\section*{Flat-top flash pulse: limits and scaling}

\textbf{Premises.} One-dimensional conduction; constant conductivity $k$ and volumetric heat capacity $C$; uniform initial temperature; surface absorption; no phase change. $T$ is the rise above the initial temperature, $q$ the absorbed flux net of surface losses. With $D=k/C$ and $\varepsilon=\sqrt{kC}$, the flux is $q_0$ for $0<t<t_p$; afterwards $q(t)$ holds the surface at its peak $\Delta T$.

\subsection*{1. Dimensional analysis}

For a half-space the variables $q,q_0,t,t_p,k,C$ carry four independent dimensions (energy, temperature, length, time). Two groups remain, so $q/q_0=f(\tau)$ with $\tau=t/t_p$. A wafer thickness $L$ adds one group, $\lambda=L^2/(Dt_p)$.

\subsection*{2. Half-space result}

In Laplace space (variable $p$) the decaying solution gives $\hat q=\varepsilon\sqrt p\,\hat T$ at the surface. Constant flux therefore gives
\begin{equation}
T=\frac{2q_0}{\varepsilon}\sqrt{\frac{t}{\pi}},\qquad
q_0=\frac{\sqrt\pi\,\varepsilon\,\Delta T}{2\sqrt{t_p}} .
\end{equation}
Writing $\hat q=(\varepsilon/\sqrt p)(p\hat T)$ and inverting,
\begin{equation}
q(t)=\frac{\varepsilon}{\sqrt\pi}\int_0^t\frac{T'(s)\,ds}{\sqrt{t-s}} .
\end{equation}
During the rise $T'=q_0/(\varepsilon\sqrt{\pi s})$; during the hold $T'=0$. Hence, for $t>t_p$,
\begin{equation}
q(t)=\frac{q_0}{\pi}\int_0^{t_p}\frac{ds}{\sqrt{s(t-s)}}
=\frac{2q_0}{\pi}\arcsin\sqrt{\frac{t_p}{t}} .
\end{equation}
For time-independent absorptance and no surface loss, the incident lamp pulse has this same shape.

\subsection*{3. Short and long holds}

Let $\delta=\tau-1$. Then $q/q_0=1-(2/\pi)\arctan\sqrt\delta$, and
\begin{align}
\frac{q}{q_0}&=1-\frac2\pi\left(\sqrt\delta-\frac{\delta^{3/2}}3+\dots\right), &\delta&\ll1,\\
\frac{q}{q_0}&=\frac{2}{\pi\sqrt\tau}\left(1+\frac1{6\tau}+\dots\right), &\tau&\gg1 .
\end{align}
Since $f(1+\delta)+f(1+1/\delta)=1$, the crossover is $\delta=1$: the flux has halved after one further rise time.

The short-hold curve turns upward at $\delta=1$, just where the full flux ratio passes one half, while the long-hold curve approaches the full one from below. Plotted is the half-space ratio $q/q_0$ against $\delta$ on a logarithmic axis, with both expansions cut after the terms written above.

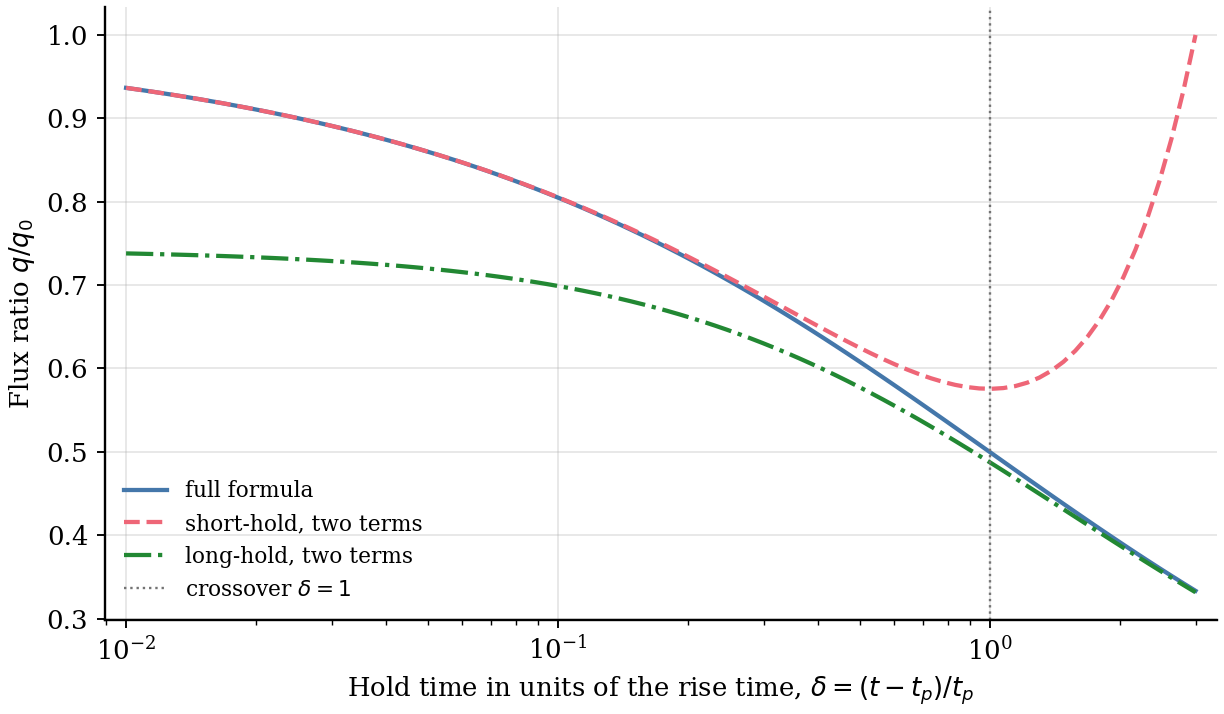

At fixed $\Delta T$ the late flux is $\varepsilon\Delta T/\sqrt{\pi t}$. It is independent of $t_p$ to leading order; the rise enters through the relative correction $t_p/(6t)$.

Integrating $q$ from $0$ to $t$ gives the absorbed fluence
\begin{equation}
F=\frac{2q_0t_p}{\pi}\left[\tau\arcsin\frac1{\sqrt\tau}+\sqrt{\tau-1}\right].
\end{equation}
Its limits are $q_0t_p[1+\delta-4\delta^{3/2}/(3\pi)]$ and $(4q_0t_p/\pi)\sqrt\tau\,[1-1/(6\tau)]$.

\subsection*{4. Thick and thin wafers}

Insulate the back face. Now $\hat q=\varepsilon\sqrt p\tanh(L\sqrt{p/D})\,\hat T$. Expanding $\coth$ for the rise and $\tanh$ for the hold in exponentials gives
\begin{equation}
\begin{split}
\frac{q}{q_0}=\frac1\pi\int_0^{t_p}\frac{ds}{\sqrt{s(t-s)}}
&\left[1+2\sum_{n\ge1}e^{-n^2L^2/(Ds)}\right]\\
\times&\left[1+2\sum_{n\ge1}(-1)^ne^{-n^2L^2/[D(t-s)]}\right].
\end{split}
\end{equation}

\textbf{Thick, $\lambda\to\infty$ at fixed $\tau>1$.} Let $a=L^2/(Dt)$. The largest correction is the $n=1$ term of the second bracket near $s=0$, where its exponent is $-a(1+s/t+\dots)$. The remaining Gaussian integral in $\sqrt s$ gives
\begin{equation}
\frac{\Delta q}{q_0}\simeq-\frac{2}{\sqrt{\pi a}}\,e^{-a} .
\end{equation}
The exponent reaches order one at the crossover time $L^2/D$.

\textbf{Thin, $\lambda\to0$.} Measure $z$ from the back. At $t_p$, apart from a constant,
\begin{equation}
T=\frac{q_0z^2}{2kL}+\frac{2q_0L}{\pi^2k}e^{-\pi^2/\lambda}\cos\frac{\pi z}{L}+\dots
\end{equation}
The cosine coefficient follows from cancelling the parabola at $t=0$. Expand the deficit below the surface temperature in $\cos(m_nz/L)$, $m_n=(n+\tfrac12)\pi$. Each mode decays independently during the hold. With $\xi=D(t-t_p)/L^2$,
\begin{equation}
\frac{q}{q_0}=\sum_{n\ge0}\left[\frac2{m_n^2}+\frac{4e^{-\pi^2/\lambda}}{m_n^2-\pi^2}+\dots\right]e^{-m_n^2\xi} .
\end{equation}
At $\lambda\to0$, large $\xi$ leaves $(8/\pi^2)e^{-\pi^2\xi/4}$, with relative correction $e^{-2\pi^2\xi}/9$. For small $\xi$, $d(q/q_0)/d\xi=-2\sum e^{-m_n^2\xi}\simeq-1/\sqrt{\pi\xi}$, so $q/q_0\simeq1-2\sqrt{\xi/\pi}$. These regimes meet around $\xi=4/\pi^2$, the decay time of the lowest mode.

\subsection*{5. Germanium setting}

Hold at 750 °C for 1 ms after a 0.5 ms rise. The model wafer has assumed values: initial temperature 400 °C, $k=$ 25 W/(m K), $C=$ 2 J/(cm$^3$ K), $L=$ 0.7 mm.

\begin{itemize}
\item Rise flux: 9810 W/cm$^2$.
\item Flux at the end of the hold: 3840 W/cm$^2$.
\item Total absorbed fluence: 10.2 J/cm$^2$.
\item Thickness crossover: $L^2/D=$ 39.2 ms. At the end of the hold $a=$ 26.1, on the thick side; the leading estimate of $|\Delta q|/q_0$ is 9.9 × 10⁻¹³.
\end{itemize}

Half-space values of $q/q_0$, with both two-term expansions:

\begin{center}
\begin{tabular}{cccc}
$t-t_p$ (ms) & full formula & short-hold & long-hold\\
\hline
0.05 & 0.805 & 0.805 & 0.699\\
0.5 & 0.500 & 0.576 & 0.488\\
1 & 0.392 & 0.700 & 0.388
\end{tabular}
\end{center}

\textbf{Sensitivity.} $q_0\propto\sqrt k$ and $a\propto1/k$. Replacing the assumed $k$ by the compiled value for germanium, 58 W/(m K) (Ioffe Institute, temperature not stated), changes the model's rise flux to 1.49 × 10⁴ W/cm$^2$ and $a$ to 11.3. The half-space ratio $q/q_0$ is unchanged.